# Finding the best write-verify pulse from failure counts

## The problem

A write-verify circuit applies a pulse of length $t$ to a magnetic memory cell, reads the cell, and repeats until the bit has switched. Consider a model of an in-plane CoFeB cell at fixed write current, with these premises:

- An attempt fails with probability $p=e^{-x}$, where $x=(t-t_0)/\tau$, for $t>t_0$. For $t\le t_0$ it fails with certainty.
- Attempts are independent and share the same delay $t_0$ and time constant $\tau$.
- Verification makes no errors, leaves the bit unchanged and takes an assumed $t_v$ = 3 ns, including all overhead between pulses.
- The pulse lengths and $t_v$ carry no uncertainty.

At each of four pulse lengths $t_i$, a test applies $N$ = 10000 single attempts and counts the failures $n_i$. The counts were made up for this exercise. The last two columns are derived below.

| $t_i$ (ns) | Failures $n_i$ | $y_i$ | Weight $w_i$ |
|---|---|---|---|
| 7 | 3712 | 0.991 | 5903 |
| 9 | 1327 | 2.020 | 1530 |
| 11 | 509 | 2.978 | 536 |
| 13 | 178 | 4.029 | 181 |

Find $t_0$, $\tau$, the pulse that minimises the mean write time, and the number of attempts needed for a residual error below 10⁻⁹. Uncertainties are standard deviations, taken to first order in the count fluctuations.

## From counts to parameters

Every pulse length produced some successes, so all four exceed $t_0$. Then $y_i=-\ln(n_i/N)$ estimates $x$, which is linear in $t$.

A count is binomial, with variance $Np(1-p)$. Since $\delta y=-\delta n/(Np)$, the variance of $y$ is $(1-p)/(Np)$. Its inverse, with $p$ estimated by $n_i/N$, is the weight

$$w_i=\frac{Nn_i}{N-n_i},$$

which is held fixed in the fit. Define $W=\sum w_i$, the weighted means $\bar t=\sum w_it_i/W$ and $\bar y=\sum w_iy_i/W$, and $S=\sum w_i(t_i-\bar t)^2$. Minimising $\chi^2=\sum w_i[y_i-\hat x(t_i)]^2$ over straight lines gives

$$\hat x(t)=\bar y+b\,(t-\bar t),\qquad b=\frac1S\sum w_i(t_i-\bar t)\,y_i .$$

Both $\bar y$ and $b$ are linear in the independent $y_i$. Their variances are therefore $1/W$ and $1/S$, and their covariance is $\sum w_i(t_i-\bar t)/(WS)=0$.

The data give $W$ = 8151, $S$ = 1.64 × 10⁴ ns², $\bar t$ = 7.772 ns, $\bar y$ = 1.382 and $b$ = 0.5041 ns⁻¹. The minimum $\chi^2$ is 1.1, against an expectation of 2 for four points and two parameters.

Matching the line to $(t-t_0)/\tau$ yields

$$\tau=\frac1b,\qquad t_0=\bar t-\tau\bar y .$$

Their errors are $\delta\tau=-\tau^2\delta b$ and $\delta t_0=-\tau\,\delta\bar y+\tau^2\bar y\,\delta b$, so

$$\sigma_\tau=\frac{\tau^2}{\sqrt S},\qquad \sigma_{t_0}^2=\frac{\tau^2}{W}+\frac{\tau^4\bar y^2}{S},\qquad \operatorname{cov}(t_0,\tau)=-\frac{\tau^4\bar y}{S}.$$

The inferred parameters are **$t_0$ = 5.03 ± 0.05 ns** and **$\tau$ = 1.98 ± 0.03 ns**. Their correlation coefficient is −0.89, so further errors are propagated from the uncorrelated pair $\bar y$ and $b$.

## The optimum pulse

The first success comes at attempt $j$ with probability $p^{j-1}(1-p)$, so the mean number of attempts is $1/(1-p)$. Each costs $t+t_v$. With $a=(t_0+t_v)/\tau$, the mean time to success is

$$T=\frac{t+t_v}{1-e^{-x}}=\tau\,\frac{x+a}{1-e^{-x}},$$

with derivative

$$\frac{dT}{dx}=\tau\,\frac{e^{-x}\,(e^x-1-x-a)}{(1-e^{-x})^2}.$$

For $x>0$, the function $e^x-1-x$ rises monotonically from zero without bound. The derivative thus changes sign once, from negative to positive, and the minimum lies at the root $x_*$ of

$$\boxed{e^{x_*}-1-x_*=\frac{t_0+t_v}{\tau}}$$

The best pulse is $t_*=t_0+\tau x_*$. Substituting $x_*+a=e^{x_*}-1$ into $T$ gives

$$T_*=\tau e^{x_*}=t_*+t_v+\tau .$$

The fitted parameters give $a$ = 4.05 and $x_*$ = 1.945.

Compared with the values $(t_i+t_v)/(1-n_i/N)$ taken directly from the counts, the curve $T(t)$ for the fitted $t_0$ and $\tau$ passes close to all four, with $t_v$ = 3 ns throughout. Short pulses fail often and $T$ rises steeply, while for long pulses it approaches the cost $t+t_v$ of a single attempt. At the minimum, $t_*$ = 8.89 ns, the curve lies exactly $\tau$ above that line.

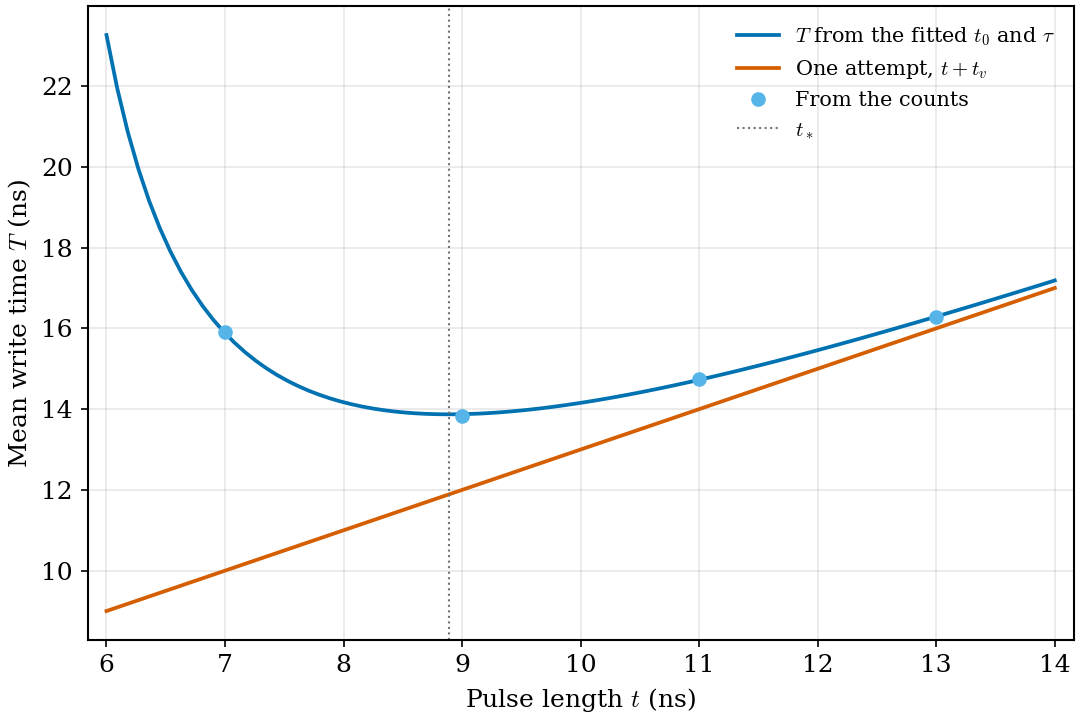

## How the data errors reach the optimum

At the fixed pulse length $t_*$, the fitted exponent has the error $\delta\hat x=\delta\bar y+(t_*-\bar t)\,\delta b$, with variance

$$\sigma_x^2=\frac1W+\frac{(t_*-\bar t)^2}{S}.$$

Here $\sigma_x$ = 0.014. Because $T$ is stationary in $t$, a shift of the optimum does not change $T_*$ to first order. It therefore suffices to differentiate $(t+t_v)/(1-e^{-x})$ with respect to $x$ at fixed $t$. With $g=1/(1-e^{-x_*})$,

$$\delta T_*=-g\tau\,\delta\hat x,\qquad \sigma_{T_*}=g\tau\sigma_x .$$

From $t_*=T_*-t_v-\tau$ follows $\delta t_*=\delta T_*+\tau^2\delta b$. Collecting the terms in $\delta\bar y$ and $\delta b$,

$$\sigma_{t_*}^2=\frac{g^2\tau^2}{W}+\frac{\left[\tau^2-g\tau\,(t_*-\bar t)\right]^2}{S}.$$

For the model cell, **$t_*$ = 8.89 ± 0.03 ns** and **$T_*$ = 13.87 ± 0.03 ns**.

The curvature at the minimum is $d^2T/dt^2=g/\tau$. Programming the estimated pulse instead of the true optimum thus lengthens the mean write time by $g\sigma_{t_*}^2/(2\tau)$ on average, to second order in the pulse error. This amounts to 0.23 ps.

## Limiting the attempts

If the circuit stops after at most $k$ attempts, the residual error is the probability that all of them fail:

$$P_k=p^k=e^{-kx}.$$

The mean time spent is $(t+t_v)(1-p^k)/(1-p)$. Dividing by the success probability $1-p^k$ returns $T$, so $t_*$ also minimises the time spent per successful write.

At $t_*$, a target $P$ requires $k\ge-\ln P/x_*$ = 10.7. Hence **$k$ = 11**, with $P_k$ = 5.1 × 10⁻¹⁰ and a longest write of $k(t_*+t_v)$ = 131 ns.

Once the pulse is programmed, the same error in the exponent enters every attempt, so

$$\sigma_{\ln P_k}=k\sigma_x .$$

This equals 0.16, which makes $P_k$ uncertain by a factor of 1.17. The estimate of $\ln P_k$ lies 4.3 standard deviations below the logarithm of the target.